Mean bit-line leakage of a Gaussian threshold distribution

1. Array and conventions

In a NOR array the cells of one bit line are connected in parallel between that bit line and the source line. A read selects one row. The other N cells on the bit line are unselected, and their word lines are held at a common voltage V_W. The sum of their currents is the bit-line leakage I_BL, which adds to the current of the selected cell. We seek its mean when the thresholds scatter from cell to cell.

Conventions:

• The cells are n-channel. Source and body are at 0 V, and all voltages are referred to them. A current is positive when it flows from bit line to source.

• q > 0 is the elementary charge, k the Boltzmann constant, T the temperature.

• The threshold V_T of a cell is the word-line voltage at which it carries a fixed reference current I₀, at the bit-line voltage and temperature of the read.

• The margin of an unselected cell is x = V_T − V_W. The cell is subthreshold for x ≥ 0 and above threshold for x < 0.

• ⟨…⟩ is the average over the thresholds, that is, over an ensemble of bit lines. Integrals without limits run over the whole real axis.

• φ(u) = exp(−u²/2)/√(2π) is the standard normal density and Φ(z) its integral from −∞ to z. Normalisation and symmetry give Φ(−z) = 1 − Φ(z) and Φ(0) = 1/2.

2. Premises

P1. Parallel cells. Bit line and source line have no resistance, so all N cells see the same drain and source voltages. They share T and V_W. The leakage is the sum of their channel currents, and each current is the same function I(x) of the cell's own margin.

P2. Subthreshold law. For x ≥ 0,

  I(x) = I₀ exp(−x/v),  v = nkT/q.  (1)

The slope factor n is referred to the word line. I₀ and n are the same for all cells. At V_W = 0, (1) reads I = I₀ exp(−V_T/v).

P3. Above threshold. The current is at least I₀ and does not exceed the continued exponential. For x < 0,

  I₀ ≤ I(x) ≤ I₀ exp(−x/v).  (2)

Its form between these limits is left open.

P4. Gaussian thresholds. Each V_T is normally distributed over the whole real axis, with mean m and standard deviation s > 0.

P5. Independence. The thresholds of different cells are statistically independent. This premise enters the variance in section 8; the mean is derived without it.

3. A cell model that gives P2

Take a floating gate with stored charge Q and potential V_F. It couples to the word line through a capacitance C_W and to the channel surface through C_ox. The surface, at potential ψ, couples to the body through a depletion capacitance C_d. In this model the three capacitances are constant, and the charge balance contains neither mobile channel charge nor coupling to source and drain. Constant offsets are absorbed in the zeros of V_F and ψ.

Charge balance on the floating gate and at the surface:

  C_W (V_F − V_W) + C_ox (V_F − ψ) = Q,
  C_ox (V_F − ψ) = C_d ψ.

The second equation gives V_F = (1 + C_d/C_ox) ψ. Insert both relations in the first:

  C_W (1 + C_d/C_ox) ψ + C_d ψ = C_W V_W + Q.

Divide by C_W and solve for ψ:

  ψ = (V_W + Q/C_W)/n,  n = 1 + C_d/C_ox + C_d/C_W.  (3)

Let the channel electrons obey Boltzmann statistics and move by diffusion. Their density at the source end is then proportional to exp(qψ/kT), and at fixed bit-line voltage so is the current. With a prefactor I_s taken as constant,

  I = I_s exp(qψ/kT) = I_s exp[(V_W + Q/C_W)/v].

Setting I = I₀ at V_W = V_T gives V_T = v ln(I₀/I_s) − Q/C_W. Eliminating I_s gives I = I₀ exp[(V_W − V_T)/v], which is (1).

Two consequences follow. Stored charge shifts V_T and leaves v unchanged, so cells that differ in Q obey one law I(x). The capacitive division is contained in n, so V_W enters the margin with coefficient 1 and takes no further coupling factor.

4. From the bit line to one cell

Subtracting the constant V_W from V_T shifts the mean and keeps the deviation. By P4 the margin has the density

  p(x) = (1/s) φ((x − M)/s),  M = m − V_W.  (4)

M is the effective mean threshold. A negative word-line voltage raises it by |V_W|.

By P1, I_BL = I(x₁) + … + I(x_N). The mean of a sum is the sum of the means, whether or not the terms are correlated. Each term has the density (4), so

  ⟨I_BL⟩ = N ∫ I(x) p(x) dx.  (5)

The Gaussian extends to x < 0, where (1) is not assumed. We therefore take two steps. First define the continued exponential

  J(x) = I₀ exp(−x/v) for all real x,

and compute L = N⟨J⟩. Then bound the difference between L and ⟨I_BL⟩ with P3.

5. The Gaussian average

The product J(x) p(x) equals I₀/(s√(2π)) times the exponential of

  E(x) = −x/v − (x − M)²/(2s²).

Put y = x − M and collect the terms in y:

  E = −M/v − [y² + 2(s²/v) y]/(2s²).

Complete the square with y² + 2(s²/v) y = (y + s²/v)² − s⁴/v²:

  E = −M/v + s²/(2v²) − (x − x*)²/(2s²),  x* = M − s²/v.  (6)

The first two terms do not depend on x. The last is the exponent of a Gaussian of deviation s centred at x*. Hence

  J(x) p(x) = I₀ exp[−M/v + s²/(2v²)] · (1/s) φ((x − x*)/s).  (7)

The substitution u = (x − x*)/s turns the integral of the last factor into ∫ φ(u) du = 1. Multiply by N:

  L = N I₀ exp[−M/v + s²/(2v²)].  (8)

Write a = s/v for the width of the distribution in units of the slope voltage. N cells placed at the mean threshold would give N J(M) = N I₀ exp(−M/v). The scatter multiplies this by

  G = exp(a²/2) > 1.

The sign of the effect can be checked on a pair of cells at M + δ and M − δ. Their average value of J is J(M) cosh(δ/v), which exceeds J(M) for δ ≠ 0: the low cell gains more current than the high cell loses.

Equation (8) can also be written L = N J(M − s²/(2v)). The population thus gives the same L as N identical cells of threshold

  V_eq = m − s²/(2v).

For s → 0, G → 1 and V_eq → m.

6. The dominant threshold

Let w(x) dx be the share of L contributed by margins between x and x + dx. Divide N times (7) by (8):

  w(x) = N J(x) p(x)/L = (1/s) φ((x − x*)/s).  (9)

The weight w is the Gaussian (4) moved down by s²/v, with unchanged width. Its maximum lies at x*. There the two logarithmic slopes cancel: ln J has slope −1/v, and ln p has slope (M − x*)/s² = 1/v. The threshold that belongs to x* is the dominant threshold

  V* = x* + V_W = m − s²/v.

It lies s²/v = a·s below the mean, that is, a standard deviations below it. V_eq is midway between V* and m.

By the symmetry of (9), thresholds below V* supply half of L. By (4), their share of the cells is

  Φ((x* − M)/s) = Φ(−a).

A bit line holds on average NΦ(−a) such cells. As a grows, half of L comes from a shrinking fraction of the population.

7. The subthreshold condition

Measure the dominant margin in standard deviations:

  z = x*/s = (m − s²/v − V_W)/s = M/s − a.

Split the integral (5) at x = 0.

For x ≥ 0, I = J by P2. By (9) this part equals L times the integral of w from 0 to ∞. With u = (x − x*)/s the lower limit becomes −z, and the part is LΦ(z).

For x < 0, use P3. Replacing I by I₀ gives the lower limit N I₀ Φ(−M/s), since Φ(−M/s) is the probability of a negative margin. Replacing I by J gives the upper limit LΦ(−z).

Add the two parts and use Φ(z) + Φ(−z) = 1:

  LΦ(z) + N I₀ Φ(−M/s) ≤ ⟨I_BL⟩ ≤ L.  (10)

Define the relative deficit ε by ⟨I_BL⟩ = (1 − ε)L. The right side of (10) gives ε ≥ 0. The left side, with its positive second term dropped, gives ε ≤ Φ(−z). This is the result:

  ⟨I_BL⟩ = (1 − ε) N I₀ exp[−(m − V_W)/v + s²/(2v²)],
  0 ≤ ε ≤ Φ(−z),  z = (m − s²/v − V_W)/s.  (11)

It rests on P1 to P4 and holds for either sign of z. With grounded word lines, L reduces to N I₀ exp[−m/v + s²/(2v²)]. A word-line bias replaces m by m − V_W.

To see how fast the bound on ε falls, write Φ(−z) as the integral of φ(z + t) over t > 0 and expand the square:

  Φ(−z) = φ(z) ∫₀^∞ exp(−zt − t²/2) dt.

For z ≥ 0 both terms in the exponent are non-positive, so dropping either one gives an upper bound. Without zt the integral is √(π/2). Without t²/2 it is 1/z. Therefore

  Φ(−z) ≤ (1/2) exp(−z²/2) for z ≥ 0,
  Φ(−z) ≤ φ(z)/z for z > 0.  (12)

Two levels of guarantee follow from (11).

• If the dominant threshold is subthreshold, V* ≥ V_W, then z ≥ 0 and ε ≤ 1/2. The mean lies between L/2 and L.

• If V* exceeds V_W by several standard deviations, ε falls at least as fast as a Gaussian in z. For z ≥ 3, ε is at most Φ(−3) = 0.135 %, whatever the current above threshold within P3.

The condition on z cannot be dropped. Take a clamped cell, with I = I₀ for all x < 0. It obeys P3 and attains the lower limit in (10). Divide that limit by L, using M/s = z + a and M/v = a(z + a):

  ⟨I_BL⟩/L = Φ(z) + exp(az + a²/2) Φ(−z − a).  (13)

At z = 0 the second bound in (12) limits this ratio to 1/2 + 1/(a√(2π)), which tends to 1/2 for large a. A dominant threshold that is barely subthreshold therefore does not ensure a small ε.

For −a ≤ z ≤ 0 the mean cell is still subthreshold, because M = s(z + a) ≥ 0. Apply the first bound in (12) to both terms of (13). Each is at most (1/2) exp(−z²/2), since az + a²/2 − (z + a)²/2 = −z²/2. Hence ⟨I_BL⟩/L ≤ exp(−z²/2), and L overstates the mean of clamped cells by at least the factor exp(z²/2). The test for replacing ⟨I_BL⟩ by L must be made on V*; a subthreshold m does not suffice.

8. Scatter between bit lines

Under P5 the variances of the N currents add:

  Var I_BL = N (⟨I²⟩ − ⟨I⟩²).

Let r be the standard deviation of I_BL divided by its mean N⟨I⟩. Then

  r² = (⟨I²⟩/⟨I⟩² − 1)/N.

The square J² = I₀² exp(−2x/v) has the form of J, with I₀ replaced by I₀² and v by v/2. The average of section 5 then gives

  ⟨J²⟩ = I₀² exp(−2M/v + 2a²) = ⟨J⟩² exp(a²).

Its weight is centred at M − 2s²/v = s(z − a). The split at x = 0 used in section 7 gives

  Φ(z − a) ⟨J²⟩ ≤ ⟨I²⟩ ≤ ⟨J²⟩,
  Φ(z) ⟨J⟩ ≤ ⟨I⟩ ≤ ⟨J⟩.

Combine the lower limit of the numerator with the upper limit of the denominator, and conversely:

  [Φ(z − a) exp(a²) − 1]/N ≤ r² ≤ [exp(a²)/Φ(z)² − 1]/N.  (14)

For z → ∞ at fixed a, both limits tend to [exp(a²) − 1]/N. In that limit a small relative scatter requires N ≫ exp(a²) − 1.

The mean also bounds the chance that one bit line exceeds a leakage limit I_lim. Since I_BL ≥ 0, its mean is at least I_lim times the probability of I_BL ≥ I_lim (Markov's inequality). With (10),

  Prob(I_BL ≥ I_lim) ≤ ⟨I_BL⟩/I_lim ≤ L/I_lim.  (15)

This bound needs neither P5 nor a condition on z.

9. Word-line bias, temperature and stored data

Bias. V_W enters (8) through M = m − V_W, so

  L(V_W) = L(0) exp(V_W/v).  (16)

Each lowering of V_W by v ln 10 divides L by ten. The quantities a, G and V* do not contain V_W, so the same cells dominate L at every bias. The same lowering raises z, and with it tightens the bound on ε.

By (10), L ≤ I_lim is sufficient for ⟨I_BL⟩ ≤ I_lim. Take the logarithm of (8) and solve for V_W:

  V_W ≤ m − s²/(2v) − v ln(N I₀/I_lim).  (17)

Doubling N lowers this limit by v ln 2. The threshold scatter lowers it by s²/(2v).

The separate requirement z ≥ z₀, which ensures ε ≤ Φ(−z₀), reads

  V_W ≤ m − s²/v − z₀ s.  (18)

Temperature. Hold I₀, n, m, s and V_W fixed, so that v is proportional to T. Differentiate the logarithm of (8):

  ∂ ln L/∂ ln T = M/v − s²/v² = x*/v.

With these quantities fixed, L rises with temperature as long as the dominant margin is positive.

Stored data. Let N_p of the N cells be programmed, with Gaussian thresholds of mean m + Δ, Δ > 0, and the same s. The others are erased, with mean m. Means add, so (8) applies to each group, and the all-erased value of L is multiplied by

  1 − (N_p/N) [1 − exp(−Δ/v)].

This factor is largest at N_p = 0. Condition (17), evaluated for an all-erased bit line, therefore covers every data pattern.

10. Numerical illustration: negative bias on the unselected rows

Take a model bit line with all unselected cells erased. Its assumed parameters are N = 1000 cells, I₀ = 100 nA, n = 2.5, m = 0.5 V, s = 0.2 V and a leakage limit I_lim = 1000 nA. The read takes place at T = 360 K, with the unselected word lines at V_W = −1 V. All results below are those of this model.

Quantities independent of the bias:

  v = nkT/q = 77.6 mV
  v ln 10 = 179 mV per decade
  a = s/v = 2.58
  G = exp(a²/2) = 27.8
  s²/v = 0.516 V
  V* = m − s²/v = −15.8 mV
  V_eq = m − s²/(2v) = 0.242 V

On average NΦ(−a) = 4.96 cells of the bit line lie below V*, and they supply half of L.

Grounded word lines, as reference. Here M = m and z = −0.0788. The mean cell is subthreshold, but the dominant threshold is not. Equation (8) gives L = 4.41 × 10⁻⁶ A, and (10) places the mean leakage between 2.69 × 10⁻⁶ A and that value. Even the lower limit exceeds I_lim, so a negative bias is needed.

Required bias. By (17), the mean stays within I_lim for V_W ≤ −0.115 V. By (18), z ≥ 3 holds for V_W ≤ −0.616 V. The applied bias meets both conditions.

Biased word lines. At V_W = −1 V,

  M = m − V_W = 1.50 V,
  x* = M − s²/v = 0.984 V,
  z = x*/s = 4.92.

By (11), ε is at most 4.3 × 10⁻⁷. Cells placed at the mean threshold would leak N I₀ exp(−M/v) = 0.398 pA in total. Multiplying by G gives the mean bit-line leakage

  ⟨I_BL⟩ ≈ L = 11.1 pA.

By (16), the bias divides L by exp(|V_W|/v) = 3.98 × 10⁵. The mean leakage itself falls by at least 2.43 × 10⁵, the ratio of the lower limit at zero bias to the upper limit under bias.

The two limits in (10) run together at strongly negative bias and part as V_W nears the dominant threshold V* = −15.8 mV, far below the mean m = 0.5 V; from there on, the mean leakage depends on the form of the current above threshold. The figure shows both limits against V_W for this bit line, with N = 1000, s = 0.2 V and T = 360 K held fixed. The line for cells placed at the mean threshold runs parallel to L and lies below it by the factor G = 27.8 at every bias.

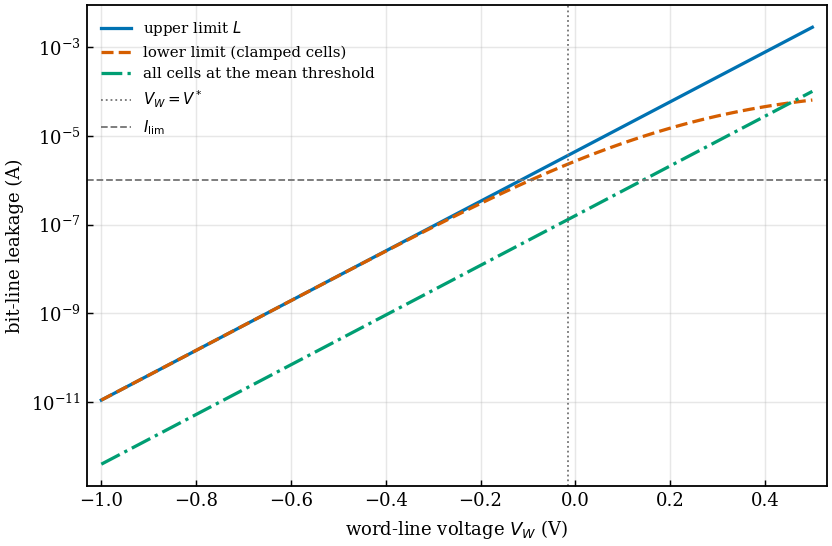

With independent thresholds, (14) puts the relative scatter r between 0.874 and 0.879, so the standard deviation over bit lines is more than half the mean. By (15), the probability that a biased bit line nevertheless reaches I_lim is at most 1.1 × 10⁻⁵.